# Zemach correction and Zemach radius

## Result and conventions

Units: $\hbar=c=1$, $e^2=4\pi\alpha$, electron charge $-e$. A nucleus of charge $Ze$, mass $M$ and spin 1/2 binds one electron of mass $m_e$. The reduced mass is $m_r=m_eM/(m_e+M)$ and the Bohr length is $a=1/(Z\alpha m_r)$.

The nucleus has spherical charge and magnetisation densities $\rho_E,\rho_M$, each with unit integral. Their Fourier transforms are

$$G_E(k)=\int d^3r\,\rho_E\,e^{-i\mathbf k\cdot\mathbf r},\qquad g_M(k)=\frac{G_M(k)}{1+\kappa}=\int d^3r\,\rho_M\,e^{-i\mathbf k\cdot\mathbf r},$$

so $G_E(0)=g_M(0)=1$ and $G_M(0)=1+\kappa$. The nuclear moment is $\boldsymbol\mu=(1+\kappa)\frac{e}{2M}\boldsymbol\sigma_N$.

Let $E_F$ be the hyperfine splitting of an $s$ level for a point nucleus. To first order in (nuclear size)/$a$, the finite size shifts the splitting by

$$\boxed{\Delta E=-2Z\alpha\,m_r\,r_Z\,E_F}$$

$$r_Z=\iint d^3r\,d^3r'\,\rho_E(r)\rho_M(r')\,|\mathbf r-\mathbf r'|=-\frac4\pi\int_0^\infty\frac{dk}{k^2}\left[\frac{G_E(k)G_M(k)}{1+\kappa}-1\right].$$

For $G_E=g_M=(1+k^2/\Lambda^2)^{-2}$ the Zemach radius is $r_Z=35/(8\Lambda)$.

**The two forms of $r_Z$ agree.** The product $G_Eg_M$ is the average of $\sin(ks)/(ks)$ over $s=|\mathbf r-\mathbf r'|$, weighted with $\rho_E\rho_M$. For one value of $s$, put $x=ks$ and integrate by parts twice:

$$\int_0^\infty\frac{dk}{k^2}\left[1-\frac{\sin ks}{ks}\right]=s\int_0^\infty\frac{x-\sin x}{x^3}dx=\frac s2\int_0^\infty\frac{1-\cos x}{x^2}dx=\frac s2\int_0^\infty\frac{\sin x}{x}dx=\frac{\pi s}{4}.$$

The boundary terms vanish. Multiplication by $4/\pi$ and averaging over $s$ give the double integral.

## The hyperfine interaction

The magnetisation $\boldsymbol\mu\rho_M$ produces $\mathbf A=\nabla\times(\boldsymbol\mu\chi)$ with $\nabla^2\chi=-\rho_M$. Hence

$$\mathbf B=\nabla(\boldsymbol\mu\cdot\nabla\chi)+\boldsymbol\mu\,\rho_M .$$

- The average over directions replaces $\partial_i\partial_j\chi$ by $\frac13\delta_{ij}\nabla^2\chi$, so $\mathbf B\to\frac23\boldsymbol\mu\rho_M$.
- The orbital coupling is proportional to $\mathbf A\cdot\nabla\psi$. Since $\mathbf A=\nabla\chi\times\boldsymbol\mu$ is perpendicular to $\mathbf r$, it vanishes on an $s$ state.

With electron moment $\boldsymbol\mu_e=-\frac{e}{2m_e}\boldsymbol\sigma_e$, the energy $-\boldsymbol\mu_e\cdot\mathbf B$ contains $\boldsymbol\sigma_e\cdot\boldsymbol\sigma_N$. This equals 1 in the triplet and $-3$ in the singlet. The splitting, triplet minus singlet, is therefore

$$E_{\rm hfs}=C\int d^3r\,\rho_M(r)\,|\psi(r)|^2,\qquad C=\frac{8\pi\alpha(1+\kappa)}{3m_eM}.\tag{1}$$

For a point nucleus $\psi$ is the Coulomb function $\phi$, with $\phi(0)^2=1/(\pi n^3a^3)$, and

$$E_F=C\,\phi(0)^2=\frac{8\alpha(1+\kappa)(Z\alpha m_r)^3}{3m_eM\,n^3}.$$

## Route 1: the bound wave function in coordinate space

**Idea.** The spread-out charge changes $\psi$ near the nucleus. Solve the radial equation there, join the solution to the outer Coulomb function, and insert it in (1).

**Premises.** The electron obeys the Schrödinger equation in the relative coordinate. Both densities fall off exponentially on a length $R\ll a$.

**Potential.** Define

$$v(r)=\int d^3r'\frac{\rho_E(r')}{|\mathbf r-\mathbf r'|},\qquad f(r)=\int d^3r'\,\rho_E(r')\,|\mathbf r-\mathbf r'| .$$

The electrostatic energy is $V_E=-Z\alpha v$. From $\nabla^2|\mathbf r|=2/r$ follows $\nabla^2f=2v$. Outside the charge, up to exponentially small terms,

$$f(r)=r+\frac{\langle r^2\rangle_E}{3r}.\tag{2}$$

**Inner region.** Choose the joining radius $r_m=(R^2a)^{1/3}$. Then $R\ll r_m\ll a$ and $(r_m/a)^2=(R/a)^{4/3}$. The radial equation is

$$(r^2\psi')'=-\frac2a\,v\,r^2\psi-2m_rE\,r^2\psi .$$

For $r\le r_m$, replace $\psi$ on the right by $\psi(0)$ and drop $E$, where $2m_rE=O(1/a^2)$. Both steps change $\psi/\psi(0)$ by $O(r_m^2/a^2)$. Since $(r^2f')'=2vr^2$, two integrations give

$$\psi(r)=\psi(0)\left[1-\frac{f(r)-f(0)}{a}\right]+O\big((R/a)^{4/3}\big)\,\phi(0).\tag{3}$$

**Outer region.** For $r\ge r_m$ the potential is $-Z\alpha/r$ up to exponentially small terms, so $\psi$ is the decaying Coulomb solution at the shifted energy. The energy shift follows from $V_E+Z\alpha/r=-\frac{Z\alpha}2\nabla^2(f-r)$. By (2) and Gauss's theorem,

$$\int d^3r\left(V_E+\frac{Z\alpha}{r}\right)=\frac{2\pi}{3}Z\alpha\langle r^2\rangle_E .$$

To first order the shift is this integral times $\phi(0)^2$. Relative to the level energy it is $O(R^2/a^2)$.

- The shifted solution contains an irregular part that grows as $a/r$ towards the centre. At $r_m$ its relative size is $O\big((R/a)^2\,a/r_m\big)=O\big((R/a)^{4/3}\big)$.
- The sphere $r<r_m$ holds a fraction $O(r_m^3/a^3)=O(R^2/a^2)$ of the norm, so the outer normalisation agrees with that of $\phi$ to this order.

Hence $\psi(r_m)=\phi(r_m)$ up to relative terms $O\big((R/a)^{4/3}\big)$.

**Joining.** At small $r$ the Coulomb function is $\phi=\phi(0)(1-r/a)+O(r^2/a^2)\phi(0)$. By (2), $f(r_m)=r_m$ up to $O(R^2/r_m)$, which contributes $O\big((R/a)^{4/3}\big)$ after division by $a$. Equation (3) at $r_m$ then reads

$$\psi(0)\left[1-\frac{r_m-f(0)}{a}\right]=\phi(0)\left[1-\frac{r_m}{a}\right]\quad\Rightarrow\quad\psi(0)=\phi(0)\left[1-\frac{f(0)}{a}\right].$$

Inserted in (3), this gives to first order in $R/a$

$$\psi(r)=\phi(0)\left[1-\frac1a\int d^3r'\,\rho_E(r')\,|\mathbf r-\mathbf r'|\right].\tag{4}$$

**Energy.** Square (4), keep the first order and insert it in (1):

$$E_{\rm hfs}=E_F\left[1-\frac2a\iint d^3r\,d^3r'\,\rho_M(r)\rho_E(r')|\mathbf r-\mathbf r'|\right]=E_F\left(1-\frac{2r_Z}{a}\right).$$

With $1/a=Z\alpha m_r$ this is the boxed result.

**Dipole case.** The density $\rho=\frac{\Lambda^3}{8\pi}e^{-\Lambda r}$ has the transform $(1+k^2/\Lambda^2)^{-2}$. Measure lengths in $1/\Lambda$ and write $x=\Lambda r$.

1. Poisson's equation is $(xv)''=-\frac12xe^{-x}$. With $xv\to0$ at the centre and $xv\to1$ at infinity,
$$xv=1-e^{-x}\left(1+\frac x2\right).$$
2. Then $(xf)''=2xv$. With $f$ finite at the centre and $f-x\to0$ at infinity,
$$f=x+\frac4x-e^{-x}\left(\frac4x+1\right).$$
3. Averaging over the magnetisation gives
$$\Lambda r_Z=\frac12\int_0^\infty x^2e^{-x}f\,dx=\frac12\left[6+4-1-\frac14\right]=\frac{35}{8}.$$

The function $f$ also gives the case of a point magnet inside the extended charge: there $\Lambda r_Z=f(0)=3$. An extended magnet around a point charge gives 3 as well, because the double integral is symmetric. With both extended the value is $35/8$, not the sum 6.

The distance $x=\Lambda r$ from the centre is varied in the figure, which shows $f$ for the dipole charge density and for a point charge, where $f=x$. The dipole curve starts flat at $f(0)=3$ and approaches the point-charge line from above. The horizontal line marks its average over the dipole magnetisation, $\Lambda r_Z=35/8$.

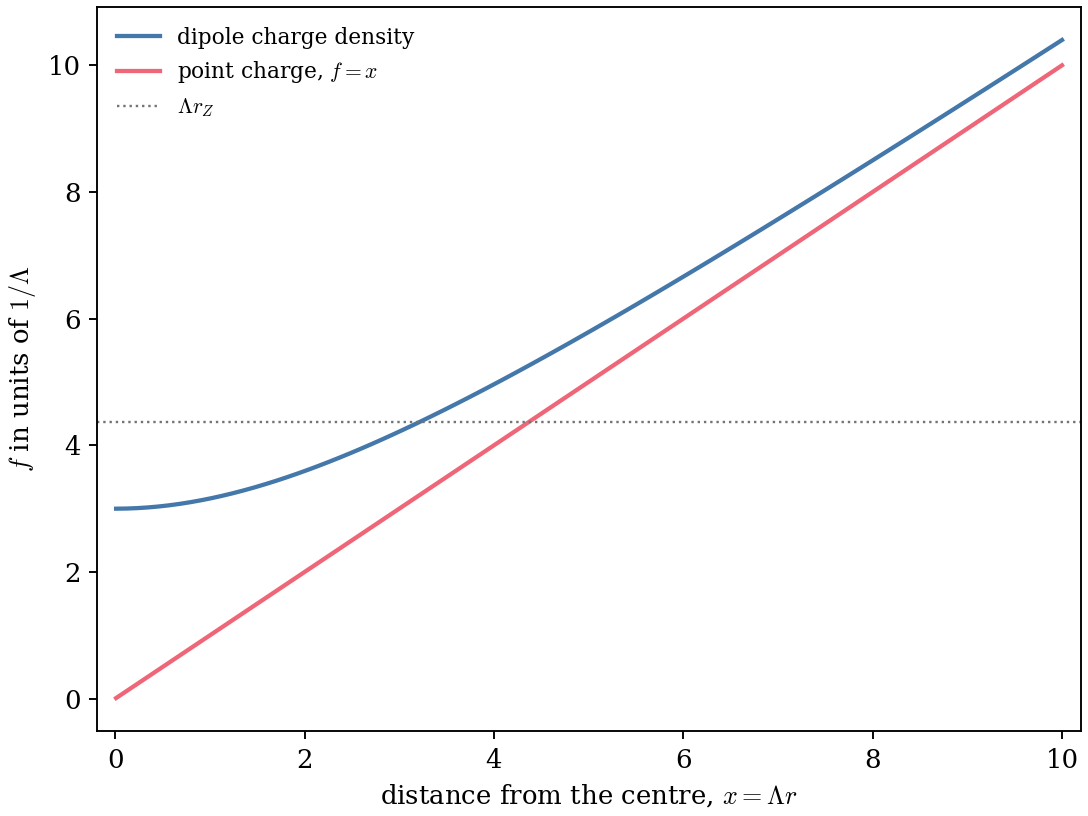

## Route 2: two-photon exchange at threshold

**Idea.** Nuclear structure enters through exchanged momenta $k\sim1/R\gg1/a$. At that scale the bound particles are at rest, so structure acts as a contact term $\delta C\,\delta^3(\mathbf r)$. Its strength is the two-photon amplitude at threshold minus the same amplitude for a point nucleus.

**Rules.** Use Coulomb gauge, static exchange and nonrelativistic propagators. The two exchanges are

$$V_E(k)=-\frac{4\pi Z\alpha}{k^2}G_E(k),\qquad W(\mathbf k)=-\left[\boldsymbol\mu_e\cdot\boldsymbol\mu-\frac{(\boldsymbol\mu_e\cdot\mathbf k)(\boldsymbol\mu\cdot\mathbf k)}{k^2}\right]g_M(k).$$

The average over directions turns the bracket into $\frac23\boldsymbol\mu_e\cdot\boldsymbol\mu$. Triplet minus singlet then gives $W\to C\,g_M(k)$ with the $C$ of (1).

**Why one extra Coulomb photon.** One magnetic exchange between components of momentum $\sim1/a$ sees $g_M=1+O(R^2/a^2)$, which has no term of first order in $R/a$. A component with $k\gg1/a$ obeys the Schrödinger equation in momentum space,

$$\psi(\mathbf k)=-\frac{2m_r}{k^2}\int\frac{d^3p}{(2\pi)^3}V_E(\mathbf k-\mathbf p)\psi(\mathbf p)\simeq-\frac{2m_r}{k^2}V_E(k)\,\phi(0),$$

where $\phi(0)$ is the coordinate-space value at the origin. A large momentum thus brings one Coulomb exchange with it. The diagrams needed have one Coulomb and one magnetic photon, with external lines at rest.

**Loop energy.** Let the electron carry $(k_0,\mathbf k)$ and the nucleus $(-k_0,-\mathbf k)$. Closing the contour on the nuclear pole gives

$$i\int\frac{dk_0}{2\pi}\,\frac{1}{k_0-\frac{k^2}{2m_e}+i0}\;\frac{1}{-k_0-\frac{k^2}{2M}+i0}=-\left(\frac{k^2}{2m_e}+\frac{k^2}{2M}\right)^{-1}=-\frac{2m_r}{k^2}.$$

The reduced mass arises here from the two propagators.

**Amplitude.** The Coulomb photon may come before or after the magnetic one, and both orders contribute equally:

$$T=2\int\frac{d^3k}{(2\pi)^3}\,C\,g_M(k)\left(-\frac{2m_r}{k^2}\right)\left(-\frac{4\pi Z\alpha}{k^2}\right)G_E(k)=\frac{8Z\alpha m_r}{\pi}\,C\int_0^\infty\frac{dk}{k^2}\,G_Eg_M .$$

This integral diverges at small $k$. The point nucleus, $G_E=g_M=1$, has the same divergence, and its effect is already contained in $E_F$ through $\phi(0)$. Subtract it:

$$\delta C=\frac{8Z\alpha m_r}{\pi}\,C\int_0^\infty\frac{dk}{k^2}\big[G_E(k)g_M(k)-1\big].$$

The bracket is $O(k^2)$ at small $k$ and tends to $-1$ at large $k$, so the integral converges at both ends. The energy is the expectation value of the contact term:

$$\Delta E=\delta C\,\phi(0)^2=-2Z\alpha m_r\left(-\frac4\pi\int_0^\infty\frac{dk}{k^2}\big[G_Eg_M-1\big]\right)E_F=-2Z\alpha m_r\,r_Z\,E_F .$$

**Dipole case.** Put $x=k/\Lambda$ and $u=1/(1+x^2)$, so that $G_Eg_M=u^4$. Since $(1-u)/x^2=u$,

$$\frac{1-u^4}{x^2}=u+u^2+u^3+u^4 .$$

The integrals of $u,u^2,u^3,u^4$ over $0<x<\infty$ are $\frac\pi2$ times $1,\frac12,\frac38,\frac5{16}$. Therefore

$$\Lambda r_Z=\frac4\pi\cdot\frac\pi2\left(1+\frac12+\frac38+\frac5{16}\right)=\frac{35}{8}.$$

**Relativistic electron line.** For $k$ above $m_e$ the nonrelativistic electron propagator lacks justification. Take a static nucleus, $M\to\infty$ at fixed $\boldsymbol\mu$, so that $m_r=m_e$, and a Dirac electron with

$$H=\mathbf D\cdot(\mathbf p+e\mathbf A)+\beta m_e+V_E,\qquad \mathbf D=\gamma^0\boldsymbol\gamma,\quad\beta=\gamma^0 .$$

At energy $m_e$ the propagator is

$$\frac{1}{m_e-\mathbf D\cdot\mathbf k-\beta m_e}=-\frac{m_e(1+\beta)+\mathbf D\cdot\mathbf k}{k^2}.$$

The external spinor $w$ at rest obeys $\beta w=w$. The term with $1+\beta$ drops out, because $w^\dagger\mathbf D w=0$. The field is $\mathbf A(\mathbf k)=i\,\mathbf k\times\boldsymbol\mu\,g_M/k^2$, with $\mathbf A(-\mathbf k)=-\mathbf A(\mathbf k)$. The two orders add up to

$$-\frac{eV_E}{k^2}\,w^\dagger\big[\mathbf D\cdot\mathbf k,\;\mathbf D\cdot\mathbf A(\mathbf k)\big]w=-\frac{2eV_Eg_M}{k^2}\,w^\dagger\boldsymbol\sigma_e w\cdot\left[\boldsymbol\mu-\frac{\mathbf k(\mathbf k\cdot\boldsymbol\mu)}{k^2}\right].$$

After the average over directions this is $-\frac{4e}{3k^2}V_Eg_M\,\boldsymbol\sigma_e\cdot\boldsymbol\mu$. The nonrelativistic integrand is $2W(-2m_e/k^2)V_E$ with $W\to\frac{e}{3m_e}\boldsymbol\sigma_e\cdot\boldsymbol\mu\,g_M$, which is the same expression. For a static nucleus the integrand therefore holds at every ratio $k/m_e$.

## Numbers for a hydrogen model

Take $Z=1$, the electron and proton masses, and equal dipole form factors with an assumed $\Lambda^2$ of 0.71 GeV². Restoring $\hbar$ and $c$, with $\Lambda$ as an energy, gives $r_Z=35\hbar c/(8\Lambda)$ and $\Delta E/E_F=-2r_Z/a$.

| Quantity | Value |
|---|---|
| $\Lambda$ | 0.843 GeV |
| root-mean-square charge radius $\sqrt{12}\,\hbar c/\Lambda$ | 0.811 fm |
| Zemach radius $r_Z$ | 1.02 fm |
| Bohr length $a$ | 0.05295 nm |
| reduction of the splitting, $2r_Z/a$ | 38.7 parts per million |

These values belong to the dipole model. In it $r_Z\propto1/\Lambda$, so the relative shift also scales as $1/\Lambda$.

**Check on the bound state.** Solve the Schrödinger problem with the dipole charge density at an assumed $\Lambda a$ of 2000, in the fifteen functions $\exp(-2^jr/a)$ with $j=0,\dots,14$. Evaluate (1) with the ground state found. The combination $\frac12\Lambda a\,(1-E_{\rm hfs}/E_F)$ comes out as 4.39, against $35/8=$ 4.375 from the first-order formula.

## What each route assumes

**Both routes**

- The hyperfine interaction acts once; the nuclear size is kept to first order in $R/a$.
- The nucleus stays in its ground state and enters through static form factors.
- Recoil enters through $m_r$.
- The electron moment is $e/2m_e$, without radiative corrections.

**Route 1**

- The form factors are transforms of spherical densities with exponential fall-off. This gives (2) and makes the joining radius possible.
- The Schrödinger equation is used down to distances of order $R$. In the hydrogen model $\Lambda>m_e$, so these distances lie below $1/m_e$. Route 1 alone does not justify this step.
- No scattering amplitude and no subtraction are needed. The normalisation of $\psi$ follows from the joining.

**Route 2**

- The form factors must make the subtracted integral converge. Densities are not needed until $r_Z$ is read as a mean distance.
- External momenta and the binding energy are set to zero inside the loop, which rests on $k\sim1/R\gg1/a$.
- The point-nucleus amplitude is subtracted because $E_F$ already contains it.
- The $m_r$ form uses nonrelativistic propagators for both particles. The Dirac calculation removes this premise for the electron when the nucleus is static, where $m_r=m_e$.